\section*{Thermal scale of cell capacitance and stored energy}

\textbf{Problem.} A one-transistor DRAM cell has supply $V_{DD}=1.1\,\mathrm{V}$ and temperature $T=300\,\mathrm{K}$. Its plate is held at $V_{DD}/2$, and the storage node is written to $0$ or $V_{DD}$. I want a capacitance $C_s$ that guarantees a read error probability of at most $\epsilon=10^{-20}$, and the energy then stored at the nominal written voltage.

My premises are a linear capacitor with continuous charge, thermal equilibrium with the write source until the access switch opens, and no disturbance by the switch. An ideal reader then senses the capacitor voltage directly and adds no noise.

\textbf{Solution.} I measure the capacitor voltage $V$ from plate to storage node, so the two written levels are $V_0=\pm V_{DD}/2$.

\textit{Noise.} While the switch is closed, the energy of capacitor plus ideal source is, up to a constant independent of $V$,
\begin{equation}
\tfrac12 C_sV^2-C_sVV_0=\tfrac12 C_s(V-V_0)^2-\tfrac12 C_sV_0^2 .
\end{equation}
The Boltzmann factor is therefore a Gaussian in $V-V_0$, with variance
\begin{equation}
\sigma^2=\frac{kT}{C_s}.
\end{equation}
Opening the switch freezes one sample of this distribution.

\textit{Error.} By symmetry I put the decision threshold at $V=0$. Either level is misread when the noise carries $V$ across a distance $V_{DD}/2$. With $x=V_{DD}/(2\sigma)$,
\begin{equation}
P=\int_x^\infty \frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt
=\tfrac12\,\mathrm{erfc}\sqrt{y},\qquad
y=\frac{x^2}{2}=\frac{C_sV_{DD}^2}{8kT}.
\end{equation}

\textit{Bound.} I substitute $t=x+s$ and use $e^{-xs}\le 1$ for $x,s\ge 0$:
\begin{equation}
P=e^{-x^2/2}\int_0^\infty \frac{e^{-xs}e^{-s^2/2}}{\sqrt{2\pi}}\,ds
\le \tfrac12 e^{-x^2/2}=\tfrac12 e^{-y}.
\end{equation}
Requiring $\tfrac12e^{-y}\le\epsilon$, with $0<\epsilon<1/2$, gives the sufficient condition
\begin{equation}
C_s\ge\frac{8kT}{V_{DD}^2}\ln\frac{1}{2\epsilon}.
\end{equation}

\textit{Energy.} The nominal written voltage has magnitude $V_{DD}/2$ for both data values, so the energy at that level is
\begin{equation}
U=\tfrac12C_s\left(\frac{V_{DD}}{2}\right)^2=\frac{C_sV_{DD}^2}{8}
\ge kT\ln\frac{1}{2\epsilon}.
\end{equation}

\textit{Numbers.} Here $kT=4.14 \times 10^{-21}\,\mathrm{J}$ and $\ln[1/(2\epsilon)]=45.4$. Since $1\,\mathrm{J/V^2}=1\,\mathrm{F}$, equality in the condition gives
\begin{equation}
C_s=\frac{8\,(4.14 \times 10^{-21}\,\mathrm{J})(45.4)}{(1.1\,\mathrm{V})^2}
=0.00124\,\mathrm{fF},
\end{equation}
\begin{equation}
U=(4.14 \times 10^{-21}\,\mathrm{J})(45.4)=1.88 \times 10^{-19}\,\mathrm{J}=1.17\,\mathrm{eV}.
\end{equation}

\textit{Check.} I also solve $\tfrac12\,\mathrm{erfc}\sqrt{y}=\epsilon$ numerically and find $y=42.9$, or $C_s=0.00117\,\mathrm{fF}$. Because $P$ falls as $C_s$ rises, this is the smallest capacitance that meets the target under my premises. The closed formula lies 5.7 percent above it: it is sufficient, but not necessary.

The exact error probability $P$ is compared with its bound $\tfrac12e^{-y}$ as a function of $C_s$, at fixed $V_{DD}=1.1\,\mathrm{V}$ and $T=300\,\mathrm{K}$. The bound lies above $P$ throughout, so it reaches the target $\epsilon=10^{-20}$ at a slightly larger capacitance. Both curves fall steeply, which is why the bound costs so little extra capacitance.

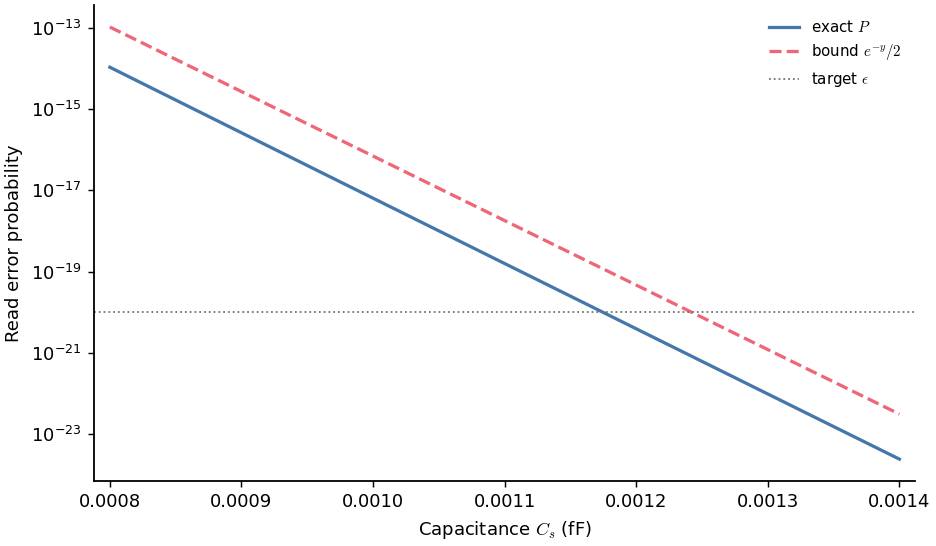

At the capacitance from the closed formula, the nominal charge on each electrode has magnitude $C_sV_{DD}/2$, equal to 4.26 elementary charges. I treated charge as continuous, so I record $C_s$ and $U$ as thermal scales of that model.